When PtSi starts to grow beside Pt₂Si: a worked problem on critical thickness

PROBLEM

A platinum film on silicon is annealed at constant temperature. Pt₂Si grows first, and PtSi is suppressed. Find the Pt₂Si thickness at which PtSi can start to grow, and decide for two film thicknesses whether this happens before the platinum runs out.

The layer order is Pt | Pt₂Si | PtSi | Si. Subscript g denotes Pt₂Si, the growing phase, and subscript b denotes PtSi, the suppressed phase. Their thicknesses are x and y. Fluxes count Pt atoms per area and time and are positive from Pt towards Si.

The model rests on these premises:

1. Pt is the mobile species; Si does not move through the silicides.
2. The layers are flat, and the Pt flux is uniform across each layer at any instant (steady diffusion).
3. Amounts of silicide are counted at the ideal compositions Pt₂Si and PtSi.
4. Thin PtSi seeds are available at the silicon side at all times, so a nucleation barrier plays no part. A seed is treated as a flat layer with y close to zero.
5. While PtSi is absent, Pt₂Si touches Si directly. The Pt flux through Pt₂Si then follows the same law, with the same coefficients, as when a thin PtSi layer is present.
6. Silicon is in excess, and x = 0 at time t = 0.

All material parameters below are assumed values of a model system:

Pt₂Si layer
- diffusion coefficient of Pt: D = 2 × 10⁻¹² cm²/s
- transfer coefficient at the Pt side: k₁ = 3 × 10⁻⁶ cm/s
- transfer coefficient at the silicon side: k₂ = 1.5 × 10⁻⁶ cm/s
- difference of the equilibrium Pt concentrations at the two sides: ΔC_g = 10²¹ cm⁻³

PtSi layer
- combined transfer coefficient of its two interfaces: k_b = 2 × 10⁻⁷ cm/s
- difference of the equilibrium Pt concentrations at the two sides: ΔC_b = 5 × 10²⁰ cm⁻³

Volumes
- per Pt atom in the metal: Ω_Pt = 0.015 nm³
- per formula unit of Pt₂Si: Ω_g = 0.045 nm³
- per formula unit of PtSi: Ω_b = 0.03 nm³

The given platinum thicknesses are h₁ = 30 nm for film 1 and h₂ = 80 nm for film 2.

(a) Derive the critical thickness x_c and evaluate it.
(b) Find the growth rate of a thin PtSi layer next to 40 nm and next to 100 nm of Pt₂Si.
(c) Which film reaches x_c before its platinum is used up?
(d) After what anneal time can PtSi start to grow in each film?

SOLUTION

Step 1. Flux through Pt₂Si

Let C₁ and C₂ be the equilibrium Pt concentrations at the Pt side and the silicon side of the layer, with ΔC_g = C₁ − C₂. The actual concentrations there are c₁ and c₂. The same flux J_g crosses the first interface, the layer and the second interface:

J_g = k₁ (C₁ − c₁)
J_g = D (c₁ − c₂)/x
J_g = k₂ (c₂ − C₂)

Solve each line for its concentration difference and add the three. The unknown c₁ and c₂ cancel:

ΔC_g = J_g (1/k₁ + x/D + 1/k₂)

The two interfaces act in series, so define 1/k = 1/k₁ + 1/k₂. Then

J_g = J_g0/(1 + x k/D), with J_g0 = k ΔC_g

J_g0 is the flux at zero thickness, which the interfaces alone limit. The length L = D/k is the thickness at which the flux has fallen to half of J_g0.

With the data:

k = 1.00 × 10⁻⁶ cm/s
L = D/k = 20 nm
J_g0 = k ΔC_g = 1.00 × 10¹⁵ cm⁻² s⁻¹

Step 2. Largest flux through PtSi

The same argument for the PtSi layer, with diffusion coefficient D_b, gives

J_b = J_b0/(1 + y k_b/D_b), with J_b0 = k_b ΔC_b

Hence J_b cannot exceed J_b0, and it approaches J_b0 as y goes to zero. The value of D_b is not needed for the threshold.

J_b0 = 1.00 × 10¹⁴ cm⁻² s⁻¹

Step 3. What each interface makes and consumes

At the PtSi/Si interface, every arriving Pt atom forms one unit of PtSi:

Pt + Si → PtSi, at the rate J_b

At the Pt₂Si/PtSi interface, J_g arrives and J_b leaves. The difference converts PtSi into Pt₂Si:

Pt + PtSi → Pt₂Si, at the rate J_g − J_b

Let N_g and N_b be the numbers of formula units per area. Adding the gains and losses gives

dN_g/dt = J_g − J_b
dN_b/dt = J_b − (J_g − J_b) = 2 J_b − J_g

An atom count confirms both lines. The Pt bound in the silicides increases at 2(J_g − J_b) + (2 J_b − J_g) = J_g, which is the flux supplied by the metal. The bound Si increases at (J_g − J_b) + (2 J_b − J_g) = J_b, which is the rate at which silicon is consumed.

The factor 2 has a direct meaning. A Pt atom that crosses PtSi forms one PtSi unit at the silicon side, and it also is one atom fewer to destroy PtSi at the Pt₂Si side. Per unit flux, J_g consumes one unit of PtSi and J_b yields two. The ratio of consumption to formation is therefore q = 1/2.

Step 4. Critical thickness

PtSi grows if 2 J_b > J_g. A thin layer carries J_b0, so the threshold is

2 J_b0 = J_g0/(1 + x_c/L)

Solving for x_c gives

x_c = (D/k) [J_g0/(2 J_b0) − 1]

A positive x_c requires J_g0 > 2 J_b0. If J_g0 is smaller than 2 J_b0, thin PtSi can grow from the start.

Below x_c, a PtSi layer of any thickness shrinks, because 2 J_b ≤ 2 J_b0 < J_g. Above x_c, a sufficiently thin PtSi layer grows.

Answer to (a):

J_g0/(2 J_b0) = 5
x_c = 20 nm × (5 − 1) = 80 nm

Step 5. Growth rate of thin PtSi

Multiplying dN_b/dt by the volume per formula unit gives the thickness rate of a thin layer:

dy/dt = Ω_b (2 J_b0 − J_g)

Answer to (b):

Next to 40 nm of Pt₂Si:
J_g = 3.33 × 10¹⁴ cm⁻² s⁻¹
dy/dt = −0.0400 nm/s

Next to 100 nm of Pt₂Si:
J_g = 1.67 × 10¹⁴ cm⁻² s⁻¹
dy/dt = 0.0100 nm/s

The first rate is negative: a seed of PtSi is converted into Pt₂Si. The second is positive: the seed grows.

Pt₂Si does not stop growing at x_c. Its own rate is J_g − J_b, which next to thin PtSi changes sign at J_g = J_b0. The corresponding thickness is

x_s = L (J_g0/J_b0 − 1) = 180 nm

Between x_c and x_s, Pt₂Si and a thin PtSi layer grow together. Using J_b0 = J_g as the condition for the appearance of PtSi would give x_s in place of x_c. That mistake leaves out the PtSi formed at the silicon side while the other side is being consumed.

The Pt flux J_g through Pt₂Si is plotted on a logarithmic scale against the thickness x, with L = 20 nm, J_g0 = 1.00 × 10¹⁵ cm⁻² s⁻¹ and J_b0 = 1.00 × 10¹⁴ cm⁻² s⁻¹ held fixed. It falls to 2 J_b0 at x_c = 80 nm, where thin PtSi can start to grow, but reaches J_b0 only at x_s = 180 nm.

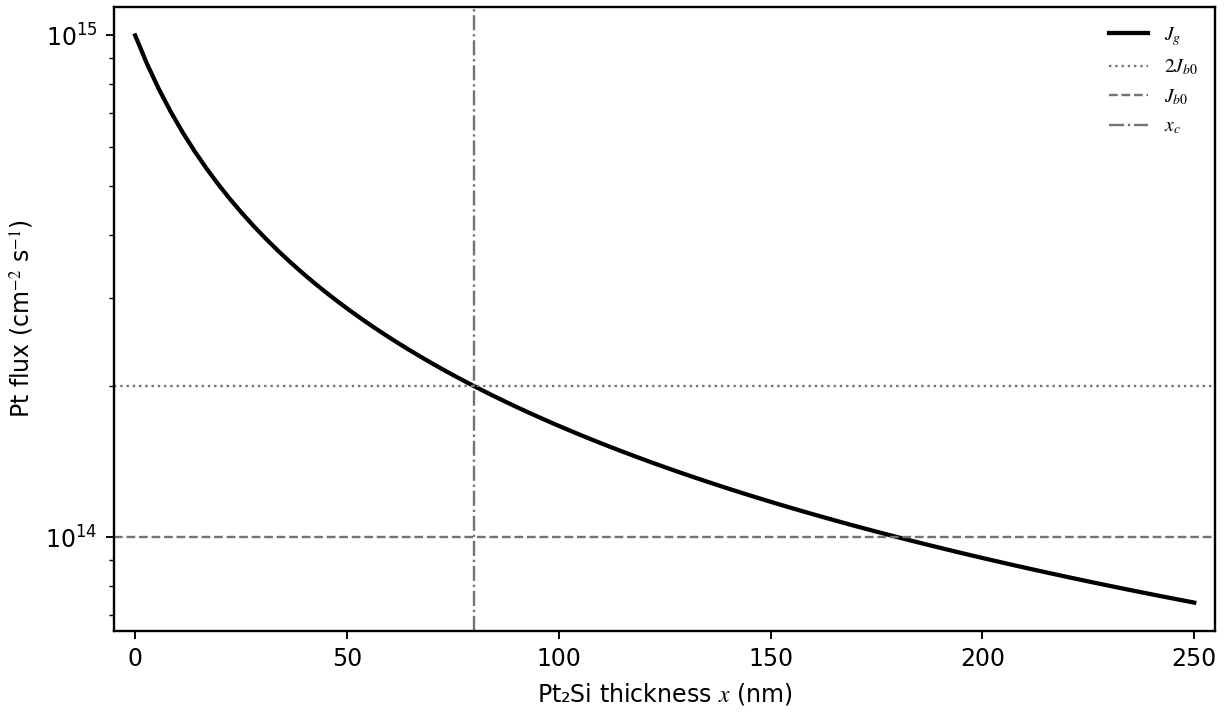

Step 6. Is there enough platinum?

As long as PtSi is absent, all consumed platinum is in Pt₂Si, with two Pt atoms per formula unit. A metal thickness h holds h/Ω_Pt atoms per area, and a silicide thickness x holds 2x/Ω_g. The film can therefore produce at most

x_end = h Ω_g/(2 Ω_Pt)

Film 1: x_end = 45 nm, which is below x_c.
Film 2: x_end = 120 nm, which is above x_c.

Setting x_end = x_c gives the platinum thickness that separates the two cases:

h_c = 2 Ω_Pt x_c/Ω_g = 53.3 nm

Answer to (c): film 2 reaches the critical thickness with 26.7 nm of platinum left. Film 1 runs out of platinum first.

Step 7. Anneal times

While PtSi is absent, the full flux J_g forms Pt₂Si at the silicon interface by 2 Pt + Si → Pt₂Si. Each formula unit takes two Pt atoms, so

dx/dt = Ω_g J_g/2 = v₀/(1 + x/L), with v₀ = Ω_g J_g0/2

Separate the variables and integrate from x = 0 at t = 0:

x + x²/(2L) = v₀ t

The initial rate is v₀ = 0.225 nm/s.

Film 2 reaches x_c at

t_c = [x_c + x_c²/(2L)]/v₀ = 1070 s = 17.8 min

From then on, PtSi can grow while metallic platinum is still present.

Film 1 uses up its platinum at x = x_end, after

t₁ = [x_end + x_end²/(2L)]/v₀ = 425 s = 7.08 min

With the metal gone, no Pt enters the Pt₂Si layer, and in the steady state J_g = 0. The balances of step 3 become

dN_g/dt = −J_b
dN_b/dt = 2 J_b

PtSi now grows at the expense of Pt₂Si, although x is below x_c. The threshold x_c applies to a layer that is still fed by platinum. The starting rate of thin PtSi in film 1 is

dy/dt = 2 Ω_b J_b0 = 0.0600 nm/s

Answer to (d): PtSi can start after 7.08 min in film 1, by exhaustion of the platinum, and after 17.8 min in film 2, by passing the critical thickness.

Step 8. Which parameter moves the threshold?

Insert J_g0 = k ΔC_g into the formula for x_c:

x_c = D ΔC_g/(2 J_b0) − D/k

A slower Pt₂Si interface, meaning a smaller k, lowers x_c, because it throttles the flux that consumes PtSi. Halving both k₁ and k₂ at otherwise equal data halves k and reduces the critical thickness from 80 nm to 60 nm. A slower PtSi interface lowers J_b0 and raises x_c. Suppression thus depends on the competition between the two phases, and the kinetics of PtSi alone do not fix the threshold.